Dear colleague,

Frictional heating makes the removal rate rise faster than in proportion to pressure when

$$\phi\equiv\frac{E\,\Delta T}{R\,T^2}>1 .$$

Here $E$ is the molar activation energy of the chemical step, $R$ the gas constant, $\Delta T$ the full frictional heating of the surface, and $T$ the absolute temperature of the heated surface. Below I derive this twice, list what each route assumes, and then apply it to a low-pressure polish in a porous low-k integration.

## Premises and notation

I write $r$ for the removal rate, to keep it apart from the gas constant. The sliding speed $v$ is fixed throughout, and the pressure $p$ is varied.

1. **Series law.** A chemical step modifies the surface and a mechanical step then removes the modified material. Their times per unit depth add:
$$\frac1r=\frac1{r_c}+\frac1{r_m}.$$
2. **Mechanical step.** $r_m=K p v$, with $K$ independent of pressure and temperature.
3. **Chemical step.** $r_c=A\,e^{-E/(RT)}$, with $A$ and $E$ positive and independent of pressure and temperature.
4. **Heating.** $T=T_0+\Delta T$ with $\Delta T=bp$. The reference temperature $T_0$ and the positive coefficient $b$ are constant at fixed speed.

The local pressure exponent is

$$n=\frac{d\ln r}{d\ln p}\quad\text{at fixed } v .$$

Preston's law, $r\propto pv$, has $n=1$. I call removal super-Preston when $n>1$. The claim to be derived is

$$n=\frac{r_c+r_m\phi}{r_c+r_m},\qquad n>1\iff\phi>1 .$$

## First derivation: logarithmic slopes

Start from $\ln r=-\ln(1/r_c+1/r_m)$ and differentiate with respect to $\ln p$. Because $d(1/r_i)=-(1/r_i)\,d\ln r_i$ for each step,

$$n=\frac{\dfrac1{r_c}\dfrac{d\ln r_c}{d\ln p}+\dfrac1{r_m}\dfrac{d\ln r_m}{d\ln p}}{\dfrac1{r_c}+\dfrac1{r_m}} .$$

Multiply numerator and denominator by $r_cr_m$:

$$n=\frac{r_m\,\dfrac{d\ln r_c}{d\ln p}+r_c\,\dfrac{d\ln r_m}{d\ln p}}{r_c+r_m} .$$

The weights are crossed: the slope of the chemical rate is weighted by $r_m$. The slower step takes more of the time, so its slope counts for more.

The mechanical slope is 1, since $r_m\propto p$. The chemical slope follows from the chain rule:

$$\frac{d\ln r_c}{d\ln p}=\frac{d\ln r_c}{dT}\,\frac{dT}{d\ln p}=\frac{E}{RT^2}\,(bp)=\frac{E\,\Delta T}{RT^2}=\phi .$$

Inserting both slopes gives

$$n=\frac{r_c+r_m\phi}{r_c+r_m} .$$

Subtracting 1 leaves

$$n-1=\frac{r_m}{r_c+r_m}\,(\phi-1) .$$

The prefactor is positive, so $n-1$ has the sign of $\phi-1$. This proves the criterion in both directions.

## Second derivation: the pressure dose at two pressures

This route compares two polishes at a finite pressure ratio and takes the limit of equal pressures at the end.

Let $t=h/r$ be the time needed to remove a fixed depth $h$, and define the pressure dose $D=pt$. The series law splits it into two parts:

$$D(p)=\frac{ph}{r_c}+\frac{h}{Kv} .$$

The mechanical part does not depend on pressure. The chemical part is the fraction

$$w=\frac{1/r_c}{1/r_c+1/r_m}=\frac{r_m}{r_c+r_m}$$

of the dose at pressure $p$.

Now change the pressure from $p$ to $\lambda p$, with $\lambda>0$ and $\lambda\ne1$. The surface temperature becomes $T_\lambda=T+(\lambda-1)\Delta T$, and the chemical rate is multiplied by

$$g=\exp\!\left[\frac ER\left(\frac1T-\frac1{T_\lambda}\right)\right]=\exp\!\left[\frac{E\,\Delta T\,(\lambda-1)}{R\,T\,T_\lambda}\right] .$$

The chemical part of the dose is therefore multiplied by $\lambda/g$, and

$$\frac{D(\lambda p)}{D(p)}=1+w\left(\frac{\lambda}{g}-1\right) .$$

Since $r=ph/D$, the rates obey

$$\frac{r(\lambda p)}{r(p)}=\frac{\lambda}{1+w(\lambda/g-1)} .$$

For $\lambda>1$ the rate grows by more than the factor $\lambda$ if and only if $g>\lambda$. Taking logarithms gives a criterion for two separate pressures:

$$\frac{E\,\Delta T}{R\,T\,T_\lambda}>\frac{\ln\lambda}{\lambda-1} .$$

To obtain the local exponent, set $s=\ln\lambda$ and let $s\to0$. Then $\lambda-1=s+O(s^2)$ and $T_\lambda=T+O(s)$, so

$$\ln\frac{\lambda}{g}=(1-\phi)s+O(s^2),\qquad \ln\frac{D(\lambda p)}{D(p)}=w(1-\phi)s+O(s^2) .$$

The exponent between the two pressures is $\ln[r(\lambda p)/r(p)]/s$. Its limit is

$$n=1-w(1-\phi)=\frac{r_c+r_m\phi}{r_c+r_m} .$$

Because $w>0$, $n>1$ holds if and only if $\phi>1$.

## What each route assumes

Both routes assume that the two steps act in series, that speed is fixed, and that pressure reaches the chemical rate through temperature alone.

**The first route is local.** It uses the series law near the operating pressure and three slopes there: $d\ln r_m/d\ln p=1$, $d\ln r_c/dT=E/(RT^2)$ and $dT/d\ln p=\Delta T$. The premises supply these slopes, but the algebra does not ask for the same laws at distant pressures. If the heating is not proportional to pressure, the chain rule requires $dT/d\ln p$ in place of $\Delta T$.

**The second route is finite.** Its two-pressure formula uses constant $K$, $A$, $E$, $b$ and $T_0$ at both pressures. In return it predicts the ratio of two removal rates without replacing the curve by its tangent. Its last step also assumes that these laws hold for pressure ratios arbitrarily close to 1.

## How much heating is needed

The temperature in $\phi$ itself contains the heating. From $(T_0+\Delta T)^2-4T_0\Delta T=(T_0-\Delta T)^2\ge0$ it follows that

$$\phi=\frac{E\,\Delta T}{R(T_0+\Delta T)^2}\le\frac{E}{4RT_0} .$$

Within the model, super-Preston removal therefore requires $E>4RT_0$. When that holds, $\phi>1$ is a quadratic inequality in $\Delta T$, satisfied for $\Delta T_-<\Delta T<\Delta T_+$ with

$$\Delta T_\pm=\frac12\left[\frac ER-2T_0\pm\sqrt{\frac ER\left(\frac ER-4T_0\right)}\,\right] .$$

## Your low-pressure polish

Take a model film polished in a porous low-k integration at $p=$ 7 kPa, with $T_0=$ 298 K. I assume a heating of 2 K at this pressure, an activation energy of 50 kJ/mol, and operating-point rates $r_c=$ 4 nm/s and $r_m=$ 2 nm/s. The results below belong to this model.

| Quantity | Value |
|---|---|
| Surface temperature $T$ | 300 K |
| Heating parameter $\phi$ | 0.134 |
| Chemical share $w$ of the dose | 0.333 |
| Local exponent $n$ | 0.711 |
| Exponent with $\phi$ set to zero, $1-w$ | 0.667 |
| Threshold heating $\Delta T_-$ | 16.4 K |

Here $\phi<1$, so the polish is sub-Preston. Heating raises the exponent above its unheated value $1-w$, but does not carry it past 1. A rise of the exponent with heating is thus no proof of super-Preston removal.

With the same heating coefficient, the threshold $\Delta T_-$ is reached at $p\,\Delta T_-/\Delta T=$ 57.5 kPa. The rates $r_c$ and $r_m$ do not enter this threshold. They set how far $n$ departs from 1 on either side of it.

The local exponent $n$ is plotted against pressure at fixed speed, with $T_0=$ 298 K, $E=$ 50 kJ/mol and the constants $K$, $A$ and $b$ fixed by the operating point at 7 kPa. With heating, $n$ first falls below 1, then turns upward and crosses 1 at 57.5 kPa. With the heating switched off and $r_c$ held at 4 nm/s, it keeps falling.

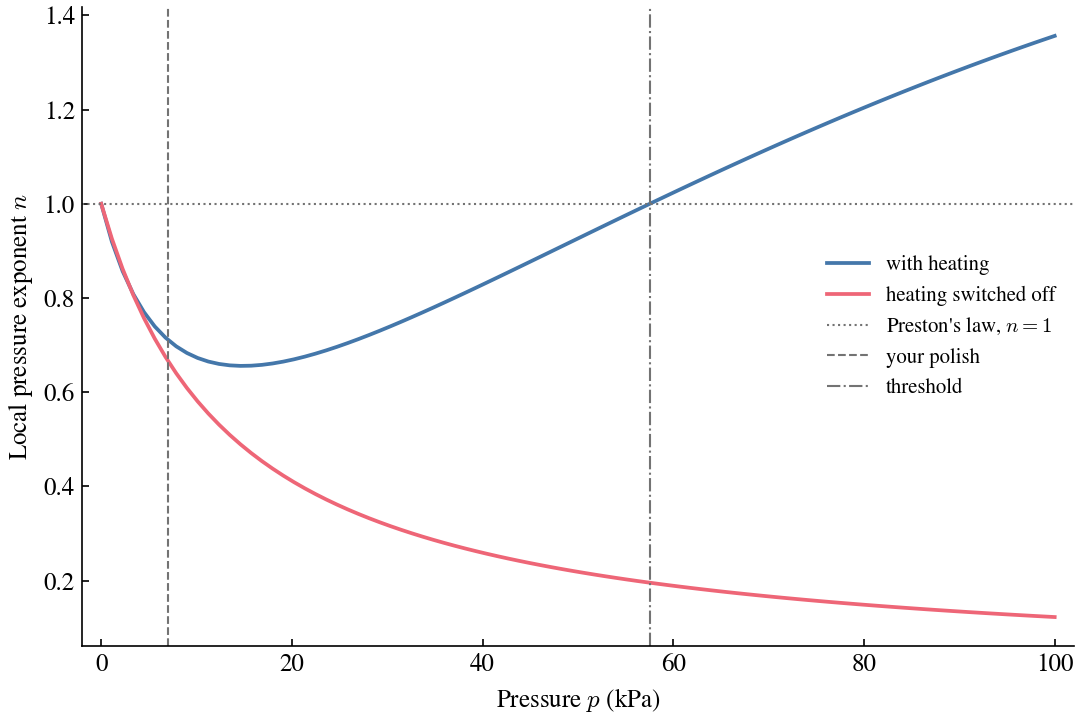

For a direct comparison, double the pressure at the same speed. The two-pressure formula predicts that the removal rate grows by a factor of 1.60, which is less than 2. With the heating switched off and the same initial $r_c$ and $r_m$, the factor would be 1.50. In this model the difference between the two factors is the contribution of frictional heating, and the shortfall from 2 is the sub-Preston response.